# Optimal blur and the pitch-independent roughness floor

## Statement

An image of parallel lines with pitch $p$ is absorbed in a resist as a random set of photons. Their mean areal density is

$$\lambda(x)=n\left[1+V\cos kx\right],\qquad k=\frac{2\pi}{p},\qquad 0<V\le 1 .$$

Each photon acts through an isotropic Gaussian blur with standard deviation $s$ along each axis, and the line edges lie at the mid-level of the image. To first order in the photon noise, the standard deviation of the local edge position is

$$\sigma(s)=\frac{p\,e^{2\pi^2s^2/p^2}}{2\pi V s\sqrt{4\pi n}} .$$

At fixed $p$, $V$ and $n$ it has one minimum, at

$$s_{\rm opt}=\frac{p}{2\pi},\qquad \sigma_{\min}=\frac{\sqrt e}{V\sqrt{4\pi n}} .$$

The best blur is proportional to the pitch. The floor $\sigma_{\min}$ contains the absorbed density and the contrast, but not the pitch.

For lines of 40 nm pitch in a model polymer resist, with an assumed absorbed density of 4 photons per nm² and an assumed contrast of 0.6, the best blur is 6.37 nm and the floor is 0.388 nm.

## Conventions and premises

- The axis $x$ runs across the lines and $y$ along them. The density $n$ counts absorbed photons per unit area, summed through the resist thickness and averaged over one period.
- The contrast $V$ belongs to the absorbed image before blur.
- The absorbed photons form a Poisson process: counts in disjoint areas are independent, and each has a variance equal to its mean.
- A photon absorbed at $\mathbf r_i$ adds the same normalised kernel to the resist signal:

$$D(\mathbf r)=\sum_i G_s(\mathbf r-\mathbf r_i),\qquad G_s(\mathbf r)=\frac{e^{-r^2/(2s^2)}}{2\pi s^2}.$$

- The developed edge is the contour $D=n$. The edge studied here has its mean position at $x_e=p/4$, where $\cos kx_e=0$. The edge at $-p/4$ is its mirror image and has the same statistics.
- The roughness $\sigma$ is one standard deviation of the edge displacement $u(y)$ at a fixed $y$, without averaging along the line.
- The displacement is taken to first order in the fluctuation $\delta D=D-\langle D\rangle$.

The dimensionless blur $q=ks=2\pi s/p$ shortens the formulas.

## A wrong derivation

**The following attempt is wrong, and so is its conclusion.**

> **Step 1.** Blur averages the photon noise. At the edge the variance of the signal is
>
> $$\operatorname{Var}D=\frac{n}{4\pi s^2}.$$
>
> **Step 2.** The image has the slope
>
> $$\left|\frac{d\langle D\rangle}{dx}\right|_{x_e}=nVk .$$
>
> **Step 3.** Noise divided by slope gives the edge roughness:
>
> $$\sigma_{\rm wrong}=\frac{1}{nVk}\sqrt{\frac{n}{4\pi s^2}}=\frac{p}{2\pi V s\sqrt{4\pi n}} .$$
>
> **Conclusion.** Roughness falls as $1/s$. There is no optimal blur and no floor, so the largest available blur is best. With an assumed largest blur of 10 nm, the lines of 40 nm pitch have a roughness of 0.150 nm.

## The symptom

Let $s$ grow without bound at fixed pitch. The attempt then predicts

$$\sigma_{\rm wrong}\to 0,$$

a perfectly placed edge. But a blur much wider than the pitch averages over many bright and dark lines, and the mean signal tends to $n$ at every $x$. The mean signal then has no slope with which to locate an edge. A formula that promises perfect placement in the limit where the image disappears has lost the image's response to blur.

The same fault shows at finite blur. At 10 nm, the modulation of the mean signal is the fraction 0.291 of its value before blur, as the mended derivation shows. The attempt uses the full modulation.

## The faulty line

The faulty line is Step 2. The quantity $nVk$ is the slope of $\lambda(x)$, the density of absorbed photons before blur. The edge is a contour of $D$, so the slope must come from $\langle D\rangle$. Step 1 uses the blurred signal for the noise, and Step 2 uses the unblurred image for the slope. The quotient in Step 3 therefore combines two different fields.

The correct line is

$$\left|\frac{d\langle D\rangle}{dx}\right|_{x_e}=nVk\,e^{-k^2s^2/2}.$$

Step 1 is correct and is proved below.

## Mended derivation

### Mean signal and its slope

Campbell's theorem for a Poisson process gives the mean of a sum of kernels as the kernel integrated against the density:

$$\langle D(x)\rangle=\int G_s(\mathbf r-\mathbf r')\,\lambda(x')\,d^2r' .$$

The integral over $y'$ equals one and leaves a one-dimensional Gaussian. The constant part of $\lambda$ passes unchanged. For the modulated part, write $x'=x-t$ and expand the cosine. The term odd in $t$ vanishes, and the even term contains

$$\int_{-\infty}^{\infty}\frac{e^{-t^2/(2s^2)}}{s\sqrt{2\pi}}\cos kt\,dt=e^{-k^2s^2/2}.$$

Hence

$$\langle D(x)\rangle=n\left[1+V e^{-k^2s^2/2}\cos kx\right].$$

Blur reduces the contrast from $V$ to $Ve^{-k^2s^2/2}$. It leaves the mid-level crossings in place, because $\cos kx_e=0$ for every $s$. Differentiation at $x_e=p/4$, where $\sin kx_e=1$, gives

$$\left.\frac{d\langle D\rangle}{dx}\right|_{x_e}=-nVk\,e^{-k^2s^2/2}.$$

### Noise at the edge

Campbell's theorem gives the variance as the squared kernel integrated against the same density:

$$\operatorname{Var}D(x)=\int G_s^2(\mathbf r-\mathbf r')\,\lambda(x')\,d^2r' .$$

The squared kernel is a narrower Gaussian with a prefactor:

$$G_s^2=\frac{1}{4\pi s^2}\,G_{s/\sqrt2}.$$

The previous integral, with $s$ replaced by $s/\sqrt2$, therefore yields

$$\operatorname{Var}D(x)=\frac{n}{4\pi s^2}\left[1+V e^{-k^2s^2/4}\cos kx\right].$$

At the mid-level edge the cosine vanishes:

$$\operatorname{Var}D(x_e)=\frac{n}{4\pi s^2}.$$

The bright side of the edge supplies more noise than the dark side, and at mid-level the excess and the deficit cancel.

### Edge displacement

The displaced edge satisfies $D(x_e+u,y)=n$. To first order,

$$\left.\frac{d\langle D\rangle}{dx}\right|_{x_e}u+\delta D(x_e,y)=0,$$

so that

$$u(y)=\frac{\delta D(x_e,y)}{nVk\,e^{-k^2s^2/2}} .$$

Taking the standard deviation gives

$$\sigma(s)=\frac{e^{k^2s^2/2}}{Vks\sqrt{4\pi n}}=\frac{1}{V\sqrt{4\pi n}}\,\frac{e^{q^2/2}}{q}.$$

With $k=2\pi/p$ this is the formula in the statement.

### The minimum

Differentiate the blur-dependent factor:

$$\frac{d}{dq}\frac{e^{q^2/2}}{q}=e^{q^2/2}\left(1-\frac{1}{q^2}\right).$$

The derivative is negative for $0<q<1$ and positive for $q>1$. The point $q=1$ is therefore the one minimum on the whole range of positive blur. There $s=1/k=p/(2\pi)$ and the factor equals $\sqrt e$, which gives

$$\sigma_{\min}=\frac{\sqrt e}{V\sqrt{4\pi n}} .$$

This completes the proof. At the optimum the blurred contrast is $V/\sqrt e$.

## Why the pitch cancels

The relative noise at the edge is

$$\frac{\sqrt{\operatorname{Var}D}}{n}=\frac{1}{\sqrt N},\qquad N=4\pi s^2n .$$

The number $N$ is the mean photon count in an area $4\pi s^2$. At the optimal blur,

$$N_{\rm opt}=\frac{np^2}{\pi},$$

which is 2040 for the model lines. The relative noise then falls as $1/p$. The relative slope at the optimum, $Vk/\sqrt e$, also falls as $1/p$. Their quotient has no pitch left in it.

The cancellation requires that the blur follows the pitch and that $V$ and $n$ stay fixed. At a second pitch of 28 nm the best blur becomes 4.46 nm, and the floor is again 0.388 nm. If the blur instead stays at 6.37 nm, the roughness at the second pitch is 0.457 nm. If the contrast changes with pitch, the floor changes as $1/V$.

The correct roughness at pitches of 40 nm and 28 nm touches the same floor at two different blurs, whereas the wrong formula, drawn for 40 nm, keeps falling and passes below that floor. All three curves show the roughness against the blur $s$ at a fixed absorbed density of 4 photons per nm² and a fixed contrast of 0.6.

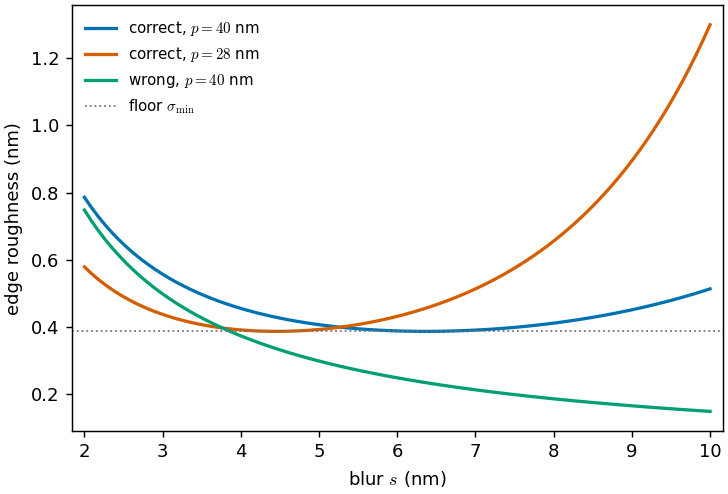

## Size of the error at the given pitch

The ratio of the correct roughness to the wrong one is

$$\frac{\sigma}{\sigma_{\rm wrong}}=e^{q^2/2}=e^{2\pi^2s^2/p^2}.$$

It exceeds one at every positive blur, so the attempt understates the roughness throughout. The table applies both formulas to the model lines. Its first blur is an assumed value below the optimum, its second is the optimum, and its third is the blur chosen by the attempt.

| Blur $s$ (nm) | Contrast after blur | Wrong roughness (nm) | Correct roughness (nm) |
|---:|---:|---:|---:|
| 3 | 0.537 | 0.499 | 0.557 |
| 6.37 | 0.364 | 0.235 | 0.388 |
| 10 | 0.175 | 0.150 | 0.514 |

At the chosen blur the attempt reports 0.150 nm where the model gives 0.514 nm, an understatement by a factor of 3.43. The reported value also lies below the floor of 0.388 nm, which no Gaussian blur can undercut at this density and contrast.

The recommendation fails as well. Raising the blur from the optimum to 10 nm increases the roughness by a factor of 1.33. Since $\sigma\propto n^{-1/2}$ at fixed blur and contrast, the absorbed density would have to rise by a factor of 1.76 to return to the original floor.

The error grows when the formula is used to set the density. For a required roughness $\sigma_t$ at a given blur, the correct relation is

$$n=\frac{e^{q^2}}{4\pi V^2q^2\sigma_t^2},$$

while the attempt omits $e^{q^2}$. For a target of 0.3 nm at a blur of 10 nm, the attempt asks for 0.995 photons per nm² and the correct relation for 11.7. At the optimal blur the requirement is 6.68 photons per nm².

## Two consequences

### Tolerance of the optimum

Put $q=1+\varepsilon$. Expansion about the minimum gives

$$\frac{\sigma}{\sigma_{\min}}=\frac{e^{(q^2-1)/2}}{q}=1+\varepsilon^2+O(\varepsilon^3).$$

A small relative error $\varepsilon$ in the blur therefore raises the roughness by the relative amount $\varepsilon^2$ to leading order.

### Averages along the line have another optimum

The floor concerns the edge position at one point. The covariance between two points on the edge, a distance $y$ apart, follows from Campbell's theorem with the product of two shifted kernels. Both kernels are centred on $x_e$, so their product is even in $x'-x_e$, and the modulated part of the density, which is odd there, drops out. The overlap of the two Gaussians along the line gives

$$C(y)=\sigma^2e^{-y^2/(4s^2)} .$$

Let $\bar u$ be the displacement averaged over a length $L$ of the edge. Its variance satisfies

$$L\operatorname{Var}\bar u=\int_{-L}^{L}\left(1-\frac{|y|}{L}\right)C(y)\,dy .$$

As $L\to\infty$ this tends to

$$P_0=\int_{-\infty}^{\infty}C(y)\,dy=2\sqrt\pi\,s\,\sigma^2=\frac{e^{q^2}}{2\sqrt\pi\,k\,nV^2\,q}.$$

The derivative of $e^{q^2}/q$ is $e^{q^2}(2-1/q^2)$, which changes from negative to positive at $q=1/\sqrt2$. The long-length average is therefore steadiest at

$$s=\frac{p}{2\sqrt2\,\pi},\qquad P_{0,\min}=\frac{\sqrt{2e}\;p}{4\pi^{3/2}nV^2}.$$

For the model lines this blur is 4.50 nm, and $P_{0,\min}$ is 2.91 nm³. This minimum is proportional to the pitch. Pitch independence thus belongs to the local roughness $\sigma$, while the average over a long edge retains the pitch through the correlation length set by the blur.